\section*{Solution key: clusters nucleated during implantation, limits and scaling}

\subsection*{(a) Model and cube-root law [4 marks]}

Mobile interstitials (monomers, concentration $C$, diffusivity $D$) are generated uniformly at the rate $G$ per volume. Two monomers form an immobile, stable cluster. The cluster density is $N$, and $N(0)=N_0$, $C(0)=0$. The coefficients $k_1$ (nucleation) and $k_c$ (capture) are constant lengths. Each nucleation event removes two monomers and each capture removes one:
\begin{equation}
\frac{dC}{dt}=G-k_cDCN-2k_1DC^2,\qquad \frac{dN}{dt}=k_1DC^2 .
\label{full}
\end{equation}
If capture balances generation, $C=G/(k_cDN)$. Inserting this into the second equation gives $N^2\,dN=k_1G^2\,dt/(k_c^2D)$, and integration gives
\begin{equation}
N=\left[N_0^3+N_s^3\right]^{1/3},\qquad N_s=\left(\frac{3k_1G^2t}{k_c^2D}\right)^{1/3}.
\label{law}
\end{equation}
Let $S=Gt$ be the number of monomers generated per volume, which is proportional to the ion fluence. Then $N_s^3=3k_1S(G/D)/k_c^2$. At fixed fluence and $N_0=0$, the law scales as $N\propto(G/D)^{1/3}$.

\subsection*{(b) Dimensional analysis [3 marks]}

Balancing generation, accumulation and capture fixes the scales
\begin{equation}
C_s=\sqrt{\frac{G}{k_cD}},\qquad t_s=\frac{1}{\sqrt{k_cDG}} .
\end{equation}
With $c=C/C_s$, $n=N/C_s$, $\tau=t/t_s$ and $\kappa=k_1/k_c$, equations (\ref{full}) become
\begin{equation}
\frac{dc}{d\tau}=1-cn-2\kappa c^2,\qquad \frac{dn}{d\tau}=\kappa c^2 .
\label{scaled}
\end{equation}
Thus $n$ depends on $\tau$, $\kappa$ and $n_0=N_0/C_s$. Since
\begin{equation}
\tau=S\sqrt{\frac{k_cD}{G}},\qquad N=n\sqrt{\frac{G}{k_cD}},
\label{convert}
\end{equation}
dose rate and diffusivity enter through $G/D$ alone when $S$, $N_0$, $k_1$ and $k_c$ are fixed. This holds for the full model (\ref{full}), not just for its quasi-steady limit.

\subsection*{(c) Few or many initial clusters [3 marks]}

Expanding (\ref{law}) on either side of $N_0=N_s$ gives
\begin{equation}
N\simeq N_s\left(1+\frac{N_0^3}{3N_s^3}\right)\quad(N_0\ll N_s),
\end{equation}
\begin{equation}
N\simeq N_0\left(1+\frac{N_s^3}{3N_0^3}-\frac{N_s^6}{9N_0^6}\right)\quad(N_0\gg N_s).
\end{equation}
The crossover $N_0=N_s$ lies at the time $t_0=k_c^2DN_0^3/(3k_1G^2)$. At fixed fluence it lies at $G/D=k_c^2N_0^3/(3k_1S)$. Below this ratio the initial clusters set the density, and $N$ loses its dependence on dose rate at leading order.

For large $n_0$ the filling of the monomer population adds a delay. To zeroth order in $\kappa$, (\ref{scaled}) gives $c=(1-e^{-n_0\tau})/n_0$. Integrating $\kappa c^2$ for $\tau\gg1/n_0$ then yields, to first order in $\kappa$,
\begin{equation}
n\simeq n_0+\frac{\kappa}{n_0^2}\left(\tau-\frac{3}{2n_0}\right).
\end{equation}
In physical units the delay is $3/(2k_cDN_0)$.

\subsection*{(d) Long times: the leading correction [4 marks]}

Take $N_0=0$ from here on. Equations (\ref{scaled}) imply $1-cn=d(c+2n)/d\tau$. Hence
\begin{equation}
n^2\frac{dn}{d\tau}=\kappa(cn)^2=\kappa\left[1-2\frac{d(c+2n)}{d\tau}+(1-cn)^2\right],
\end{equation}
and integration gives, without approximation,
\begin{equation}
n^3=3\kappa\left[\tau-2c-4n+\int_0^\tau(1-cn)^2\,d\tau'\right].
\label{identity}
\end{equation}
In the quasi-steady limit $cn\to1$, so $dn/d\tau\simeq\kappa/n^2$ and $1-cn\simeq2\kappa/n^2$. The integrand therefore falls as $\tau^{-4/3}$ and the integral stays bounded. With $x=(3\kappa\tau)^{1/3}$, equation (\ref{identity}) reads $n^3+12\kappa n=x^3+O(1)$ at fixed $\kappa$, so
\begin{equation}
n\simeq x\left(1-\frac{4\kappa}{x^2}\right),\qquad
N\simeq N_s\left(1-\frac{4k_1G}{k_c^2DN_s^2}\right).
\label{late}
\end{equation}
The correction is negative because nucleation itself consumes monomers.

\subsection*{(e) Short times and crossovers [6 marks]}

\textbf{Start of the implantation.} While capture is negligible, $dc/d\tau=1-2\kappa c^2$, with the solution
\begin{equation}
c=\frac{\tanh(\sqrt{2\kappa}\,\tau)}{\sqrt{2\kappa}},\qquad
n=\frac{\tau-c}{2}=\frac{\kappa\tau^3}{3}-\frac{4\kappa^2\tau^5}{15}+O(\tau^7).
\label{early}
\end{equation}
Capture changes $n$ first at order $\tau^7$. The leading term is $N\simeq k_1DG^2t^3/3$.

\textbf{Slow nucleation, $\kappa\ll1$.} At fixed $\kappa^{1/4}\tau$, pair loss drops out as $\kappa\to0$. Capture then supplies the leading correction: $c\simeq\tau-\kappa\tau^5/15$ and
\begin{equation}
n\simeq\frac{\kappa\tau^3}{3}-\frac{2\kappa^2\tau^7}{105}.
\end{equation}
Equating $\kappa\tau^3/3$ with $(3\kappa\tau)^{1/3}$ places the crossover at
\begin{equation}
\tau_\times=\sqrt3\,\kappa^{-1/4},\qquad n_\times=\sqrt3\,\kappa^{1/4}.
\end{equation}

\textbf{Fast nucleation, $\kappa\gg1$.} After $\tau\sim1/\sqrt{2\kappa}$ the monomers are balanced by pair loss and capture, $2\kappa c^2+cn=1$. With $y=1/c$ this gives $n=y-2\kappa/y$ and $d\tau=(y^2+2\kappa)\,dy/\kappa$. Neglecting the short initial rise and starting from $n=0$, $y=\sqrt{2\kappa}$,
\begin{equation}
\tau=\frac{y^3}{3\kappa}+2y-\frac83\sqrt{2\kappa},\qquad n=y-\frac{2\kappa}{y}.
\label{closed}
\end{equation}
For small $n$ the balance gives $dn/d\tau\simeq\frac12-n/(2\sqrt{2\kappa})$, so
\begin{equation}
n\simeq\frac{\tau}{2}-\frac{\tau^2}{8\sqrt{2\kappa}} .
\end{equation}
This linear regime meets the cube-root law at $\tau=\sqrt{24\kappa}$, and it meets the cubic start at $\tau=\sqrt{3/(2\kappa)}$.

\textbf{Fixed fluence.} Conversion by (\ref{convert}) gives three asymptotes for $N$ as a function of $G/D$:
\begin{equation}
\left(\frac{3k_1S}{k_c^2}\frac{G}{D}\right)^{1/3},\qquad \frac S2,\qquad \frac{k_1S^3}{3}\frac{D}{G}.
\end{equation}
The first and third intersect at height $S\sqrt\kappa$. This height exceeds $S/2$ if $\kappa>1/4$, and then the plateau $S/2$ separates them. The intersections are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Case & Asymptotes that meet & Value of $G/D$ \\
\hline
$\kappa<1/4$ & cube root and inverse & $S^2\sqrt{k_1k_c}/3$ \\
$\kappa>1/4$ & cube root and plateau & $S^2k_c^2/(24k_1)$ \\
$\kappa>1/4$ & plateau and inverse & $2k_1S^2/3$ \\
\hline
\end{tabular}
\end{center}

At $\kappa=1/4$ all three values coincide. Well above the last crossover in each case, a higher dose rate lowers $N$ at fixed fluence: the implantation ends before the monomers have had time to meet.

\subsection*{(f) Numbers for a model GaN layer implanted with silicon [5 marks]}

The conditions are 500 $^\circ$C (with 0 $^\circ$C = 273.15 K), an ion fluence of 10¹⁵ cm$^{-2}$ and a dose rate $J$ of 10¹² cm$^{-2}$\,s$^{-1}$. The assumed parameters are:
\begin{itemize}
\item a uniformly damaged layer of thickness $w$ = 100 nm;
\item a yield $Y$ = 1 of mobile interstitials per ion that escape recombination;
\item $D=D_0\exp[-E_m/(k_BT)]$ with $D_0$ = 10⁻³ cm$^2$\,s$^{-1}$ and $E_m$ = 1.5 eV;
\item $k_c=4\pi r_c$ with $r_c$ = 0.5 nm, and $\kappa$ = 1.
\end{itemize}
The results below belong to this model.

\textbf{Inputs to the law.} The diffusivity is $D$ = 1.67 × 10⁻¹³ cm$^2$\,s$^{-1}$. The generation rate is $G=YJ/w$ = 1.00 × 10¹⁷ cm$^{-3}$\,s$^{-1}$, and the implantation lasts 1000 s. Hence $S$ = 1.00 × 10²⁰ cm$^{-3}$ and $C_s$ = 9.77 × 10¹⁷ cm$^{-3}$.

\textbf{Regime.} The scaled time is $\tau$ = 102, beyond the crossover $\sqrt{24\kappa}$ = 4.90. The implantation therefore ends on the cube-root side.

\textbf{Cluster density.} With $N_0=0$, equation (\ref{law}) gives
\begin{center}
$N_s$ = 6.59 × 10¹⁸ cm$^{-3}$.
\end{center}
The leading correction in (\ref{late}) lowers this by 8.79 \%, to 6.01 × 10¹⁸ cm$^{-3}$. Solving the balance (\ref{closed}) for the same $\tau$ gives 6.09 × 10¹⁸ cm$^{-3}$. The ratio $S/N_s$ is 15.2 generated interstitials per cluster.

\textbf{Crossover dose rates.} At this fluence and temperature, the cube-root and plateau asymptotes meet at $J$ = 4.37 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. The plateau and inverse asymptotes meet at 6.99 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. The specified dose rate lies below both.

The cube-root law is compared with the balance (\ref{closed}) and the capture-free solution (\ref{early}) as the dose rate varies, at a fluence of 10¹⁵ cm$^{-2}$ and 500 $^\circ$C, with $\kappa$ = 1, $N_0=0$ and the other parameters as above. The balance follows the cube-root law at low dose rates, but where that law reaches $S/2$ it already lies clearly below and approaches the plateau only at higher dose rates. There the balance no longer applies, because it neglects the initial rise of the monomer concentration; the capture-free solution includes this rise and falls away from the plateau.

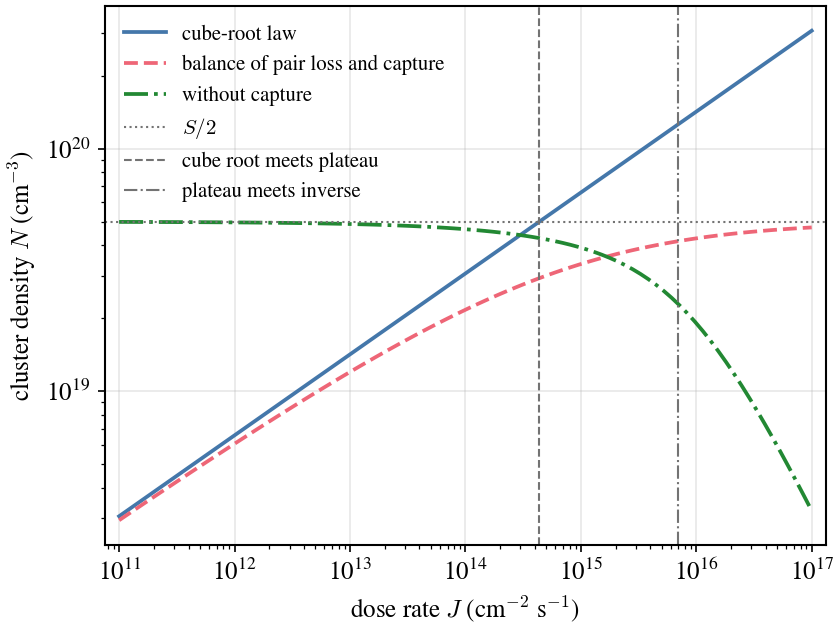

\textbf{Sensitivity.} In the cube-root law a tenfold dose rate at fixed fluence multiplies $N$ by 2.15. With $Y$ held fixed, the temperature enters through $D^{-1/3}$:
\begin{equation}
\frac{N(T_2)}{N(T_1)}=\exp\left[\frac{E_m}{3k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
\end{equation}
The apparent energy is $E_m/3$ = 0.500 eV. Heating from 500 to 600 $^\circ$C multiplies the cluster density by 0.423.